BIT-LINE SIGNAL OF A DESTRUCTIVELY READ FERROELECTRIC CAPACITOR

A ferroelectric memory cell is read by driving its plate line from 0 to V_DD and letting its charge move onto a floating bit line. If the stored polarisation reverses completely, the bit-line voltages of the two stored states differ by

ΔV = 2 P_r A / (C_BL + C_F).

The problems below derive this signal, find the conditions for complete switching, and apply the result to a fatigued lead zirconate titanate (PZT) cell.

MODEL AND CONVENTIONS

Circuit. The capacitor has area A and lies between the plate line, held at V_p by a voltage source, and the bit line at V_BL. The bit line has a constant capacitance C_BL to ground. It is first set to 0 V and then left floating. The access transistor conducts throughout the read and drops no voltage, and there is no leakage.

Cell voltage. V_F = V_p − V_BL.

Polarisation. P is the switchable polarisation averaged over the area, counted positive when it points from the plate electrode to the bit-line electrode. The linear response of the film is kept separate, in the constant capacitance C_F. The plate electrode then carries the charge

Q_F = C_F V_F + A P,

and the bit-line electrode carries −Q_F.

Switching rule. The hysteresis loop is square. Each domain has polarisation +P_r or −P_r. Domains flip to +P_r while V_F > V_c and to −P_r while V_F < −V_c, where V_c is the coercive voltage. At V_F = ±V_c flipping can stop part of the way. The voltages obey the charge balance at every stage of switching.

Stored states. Both are stored at V_F = 0. State "0" has P = +P_r, and state "1" has P = −P_r.

Model cell. The following parameters are all assumed, so the numerical results belong to this model cell:

remanent polarisation P_r = 0.2 C/m²
square capacitor with edge w = 700 nm
film thickness d = 100 nm
relative permittivity of the linear response ε_r = 400
coercive voltage V_c = 0.8 V
bit-line capacitance C_BL = 300 fF
supply voltage V_DD = 2.5 V

PROBLEM 1. TWO KINDS OF CHARGE

Find C_F for the fresh model cell. Compare the charge released by complete polarisation reversal with the linear charge at V_F = V_DD.

Solution

The linear part is a parallel-plate capacitor with A = w²:

C_F = ε₀ ε_r A / d = 17.4 fF.

Reversal from −P_r to +P_r changes the polarisation by 2P_r, not by P_r. The switching charge is therefore

Q_s = 2 P_r A = 196 fC.

The linear charge at full supply voltage is

C_F V_DD = 43.4 fC.

The switching charge is the larger of the two in this cell. The linear charge appears in both stored states, while the switching charge appears in state "1" alone. This difference makes the states distinguishable.

PROBLEM 2. CHARGE BALANCE ON THE FLOATING NODE

The plate goes from 0 to V_p, and the average polarisation changes by ΔP. Find V_BL and V_F.

Solution

The isolated node consists of the bit line and the cell electrode connected to it. Its charge is

Q_node = C_BL V_BL − Q_F = C_BL V_BL − C_F V_F − A P.

Before the read, V_BL = 0 and V_F = 0, so Q_node = −A P_start. Afterwards P = P_start + ΔP. Since no charge enters or leaves the node,

C_BL V_BL − C_F V_F − A (P_start + ΔP) = −A P_start.

The starting polarisation cancels:

C_BL V_BL − C_F V_F = A ΔP.

Insert V_F = V_p − V_BL and collect the terms in V_BL:

(C_BL + C_F) V_BL = C_F V_p + A ΔP.

Hence

V_BL = (C_F V_p + A ΔP) / (C_BL + C_F),
V_F = (C_BL V_p − A ΔP) / (C_BL + C_F).

The sum of the two voltages is V_p, as required. The capacitances add in the denominator because the plate is held by a source: a change of V_BL at fixed V_p charges C_BL and C_F together.

The second formula shows a feedback. Each domain that flips to +P_r raises the bit line and thereby lowers the voltage that drives the remaining domains.

PROBLEM 3. THE TWO LEVELS AND THEIR DIFFERENCE

The plate is held at V_DD. Find the bit-line levels V_0 and V_1 of the two states, assuming complete switching of state "1". Then find the signal ΔV = V_1 − V_0.

Solution

State "0" starts with P = +P_r. The positive cell voltage favours this direction, so ΔP = 0 and

V_0 = C_F V_DD / (C_BL + C_F).

State "1" starts with P = −P_r and ends with P = +P_r. Thus ΔP = 2P_r and

V_1 = (C_F V_DD + 2 P_r A) / (C_BL + C_F).

Subtraction removes the common linear term:

ΔV = 2 P_r A / (C_BL + C_F).

For the model cell,

V_0 = 0.137 V,
V_1 = 0.754 V,
ΔV = 0.618 V.

The supply voltage has dropped out of the difference, but it still decides whether switching is complete. That condition is the subject of Problem 4.

Both states end with P = +P_r, so the read erases the distinction between them. A "1" has to be written back. With the bit line driven to V_DD and the plate at 0 V, the cell voltage is −V_DD. Since V_DD exceeds V_c in the model cell, this restores P = −P_r.

PROBLEM 4. WHEN IS SWITCHING COMPLETE?

Find the smallest bit-line capacitance for which state "1" switches completely. Check the model cell.

Solution

By Problem 2, the cell voltage falls as domains flip. Its lowest value during switching at V_p = V_DD is reached when the last domain has flipped:

V_F,end = (C_BL V_DD − 2 P_r A) / (C_BL + C_F).

Switching runs to its end if V_F,end ≥ V_c, where equality is the limiting case. Multiply by the positive denominator:

C_BL V_DD − 2 P_r A ≥ C_BL V_c + C_F V_c.

For V_DD > V_c this gives

C_BL ≥ C* = (2 P_r A + C_F V_c) / (V_DD − V_c).

In the model cell C* = 123 fF, which is below the assumed C_BL. The final cell voltage is 1.75 V, which is above V_c. The complete-switching formula therefore applies.

It is not enough to compare V_DD with V_c. The bit line takes up part of the supply voltage, and a bit line with too small a capacitance takes up so much that switching stops early.

PROBLEM 5. THE BIT LINE THAT GIVES THE LARGEST SIGNAL

Find ΔV for C_BL < C*, and from it the largest signal that the cell can give at fixed V_DD with the plate held high.

Solution

If switching starts but does not finish, it stops at V_F = V_c. The level of state "1" is then

V_1 = V_DD − V_c.

State "0" still gives V_0 = C_F V_DD / (C_BL + C_F), so

ΔV = C_BL V_DD / (C_BL + C_F) − V_c.

Switching starts if the cell voltage before any flip, C_BL V_DD / (C_BL + C_F), exceeds V_c. This requires

C_BL > C_F V_c / (V_DD − V_c).

At or below this limit no domain flips and the signal is zero.

The derivative of the incomplete-switching signal with respect to C_BL is

C_F V_DD / (C_BL + C_F)²,

which is positive. This signal grows with C_BL up to C*. Above C* the signal is 2 P_r A / (C_BL + C_F), which falls with C_BL. The maximum therefore lies at C_BL = C*. From Problem 4,

C* + C_F = (2 P_r A + C_F V_DD) / (V_DD − V_c),

and hence

ΔV_max = 2 P_r A (V_DD − V_c) / (2 P_r A + C_F V_DD).

For the model cell ΔV_max = 1.39 V. The factor multiplying V_DD − V_c is smaller than one, so the signal stays below V_DD − V_c whatever the remanent polarisation.

The signal ΔV is plotted against C_BL for the fresh model cell, with V_DD = 2.5 V, V_c = 0.8 V, P_r = 0.2 C/m² and C_F = 17.4 fF held fixed. It rises steeply while switching is incomplete, has a sharp peak at C* = 123 fF, and falls more gently once switching is complete. At the assumed C_BL of 300 fF it is down to 0.618 V, less than half of the maximum.

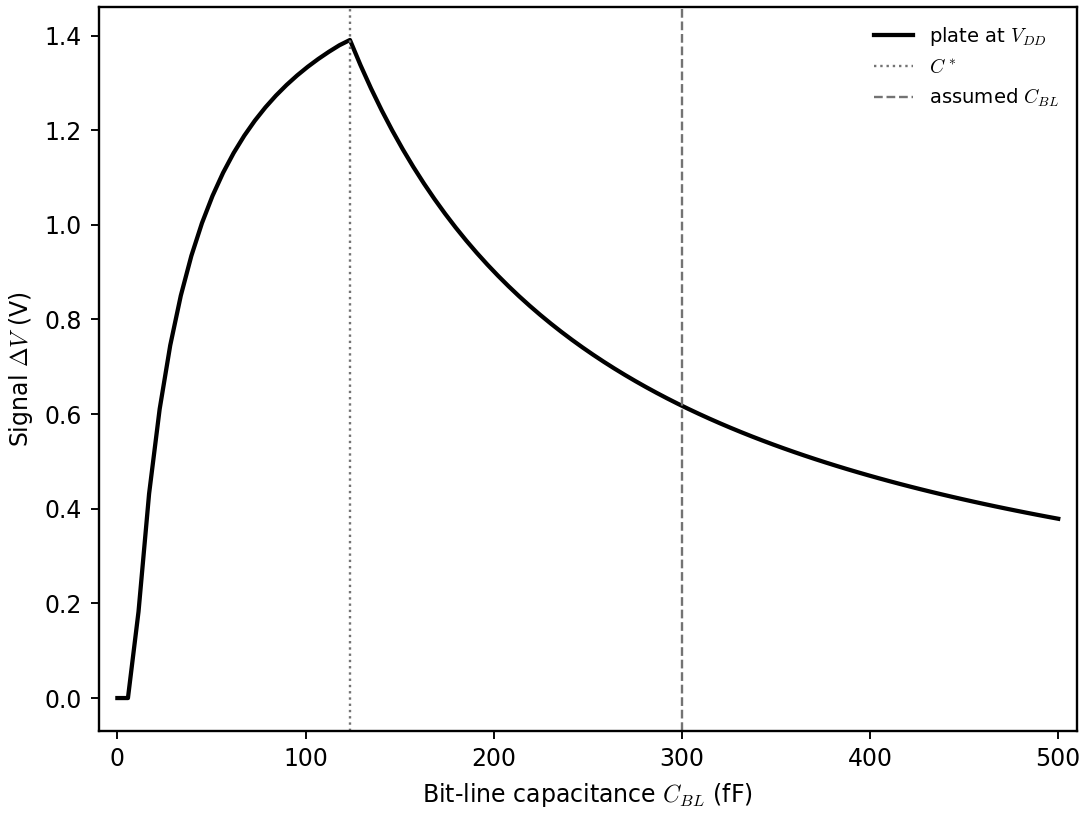

The maximum has a price. At C_BL = C* the final cell voltage equals V_c, and no voltage reserve is left. At the assumed C_BL the reserve V_F,end − V_c is 0.946 V, paid for with a smaller signal.

PROBLEM 6. DOES THE SIGNAL SURVIVE WHEN THE PLATE RETURNS TO 0 V?

After complete switching at V_DD, the plate goes back to 0 V while the bit line still floats. Find the new levels and the condition under which ΔV is unchanged.

Solution

Use Problem 2 with V_p = 0. For state "0", ΔP = 0, and the bit line returns to 0 V.

For state "1", suppose first that the polarisation stays at +P_r. Then ΔP = 2P_r relative to the start, and

V_BL = 2 P_r A / (C_BL + C_F).

The difference between the states is again ΔV. Both levels have moved down by V_0.

The cell voltage in state "1" is now V_F = −ΔV, which drives the domains back towards −P_r. As the plate falls, V_F falls steadily to this value. No domain flips back if

ΔV ≤ V_c, or equivalently C_BL ≥ 2 P_r A / V_c − C_F.

The model cell needs at least 228 fF for this, and the assumed C_BL meets the condition. The same signal can therefore be sensed with the plate high or after its return.

If ΔV > V_c, domains flip back until V_F = −V_c. The bit line then rests at V_c, and the signal after the return is V_c instead of ΔV. A bit line chosen for the largest signal with the plate high can thus lose part of that signal on the return. This happens in the model cell, where ΔV_max exceeds V_c.

PROBLEM 7. FROZEN DOMAINS

Model fatigue by domains that no longer switch. They cover a fraction φ of the area and have an unknown average polarisation P_x. The remaining domains keep ±P_r and V_c, and C_F is unchanged. Find the signal for complete switching of the remaining domains.

Solution

In state "1" the average polarisation before the read is

P_start = φ P_x − (1 − φ) P_r.

After the read it is

P_end = φ P_x + (1 − φ) P_r.

The frozen part is the same in both expressions and cancels:

ΔP = 2 (1 − φ) P_r.

In state "0" the free domains already point along +P_r, so ΔP = 0. With r = 1 − φ,

V_0 is unchanged,
V_1 = V_0 + r ΔV,
signal = r ΔV = 2 r P_r A / (C_BL + C_F).

The direction of the frozen domains has no influence on the signal. They shift the loop along the polarisation axis by φ P_x, while the read senses the height of the loop. The remanent polarisation that enters the signal is half of that height, r P_r.

Completeness also survives. The final cell voltage is

V_F,end = (C_BL V_DD − 2 r P_r A) / (C_BL + C_F),

which is higher than in the fresh cell because r < 1. Under these premises, a bit line that allows complete switching of the fresh cell also allows it in the fatigued cell.

PROBLEM 8. SIGNAL OF THE FATIGUED PZT CELL

Fatigue has reduced the remanent polarisation of the model PZT cell by 40 percent, in the sense of Problem 7. Find its bit-line levels and signal with the plate at V_DD. Which bit-line capacitance would restore the fresh signal?

Solution

The remaining fraction is r = 0.6. The effective remanent polarisation is

r P_r = 0.120 C/m².

The level of state "0" stays at V_0 = 0.137 V. The level of state "1" falls from 0.754 V to

V_0 + r ΔV = 0.507 V.

The signal is

r ΔV = 0.371 V,

compared with 0.618 V in the fresh cell. The final cell voltage in state "1" is 1.99 V. This exceeds V_c, so the switching of the free domains is complete.

To restore the fresh signal, a new bit-line capacitance C' must satisfy

2 r P_r A / (C' + C_F) = 2 P_r A / (C_BL + C_F).

Therefore

C' = r (C_BL + C_F) − C_F = 173 fF.

The minimum for complete switching is now (2 r P_r A + C_F V_c) / (V_DD − V_c) = 77.3 fF, so C' is allowed. The smaller bit-line capacitance raises the level of state "0" to 0.228 V.

PROBLEM 9. CAN THE FATIGUED CELL STILL BE READ?

A sense amplifier compares the bit line with a reference voltage V_ref. It needs a voltage difference of at least V_s, assumed to be 100 mV. The bit line keeps its original C_BL, and the plate is at V_DD. Test the fatigued cell with

(a) V_ref fixed midway between the levels of the fresh cell,
(b) V_ref moved midway between the levels of the fatigued cell.

Solution

(a) The fixed reference is V_ref = V_0 + ΔV/2. The margin of state "0" is

V_ref − V_0 = ΔV/2 = 309 mV,

as before fatigue. The margin of state "1" is

V_0 + r ΔV − V_ref = (r − 1/2) ΔV = 61.8 mV.

This is less than V_s, so a stored "1" is not read reliably. The signal has fallen by 40 percent, but the margin of state "1" has fallen by 80 percent. The whole loss of signal is taken from one side of the reference, which held half of the signal at the start. The relative loss of margin is therefore twice the relative loss of polarisation.

The requirement (r − 1/2) ΔV ≥ V_s sets the largest tolerable loss:

1 − r ≤ 1/2 − V_s/ΔV = 33.8 percent.

(b) The moved reference is V_ref = V_0 + r ΔV/2. Both margins of the fatigued cell are now

r ΔV/2 = 185 mV,

which is more than V_s. The cell can be read again. If the reference follows the fatigue, the largest tolerable loss becomes

1 − r ≤ 1 − 2 V_s/ΔV = 67.6 percent.

A fresh cell on the same bit line can share the moved reference. Its "0" margin is r ΔV/2, the same as in the fatigued cell, and its "1" margin is

(1 − r/2) ΔV = 432 mV.

Both exceed V_s.

For the model PZT cell, the loss of 40 percent leaves a signal of 371 mV. With the reference fixed at the fresh midpoint the "1" fails the sensing requirement, and with the reference moved to the fatigued midpoint both states meet it.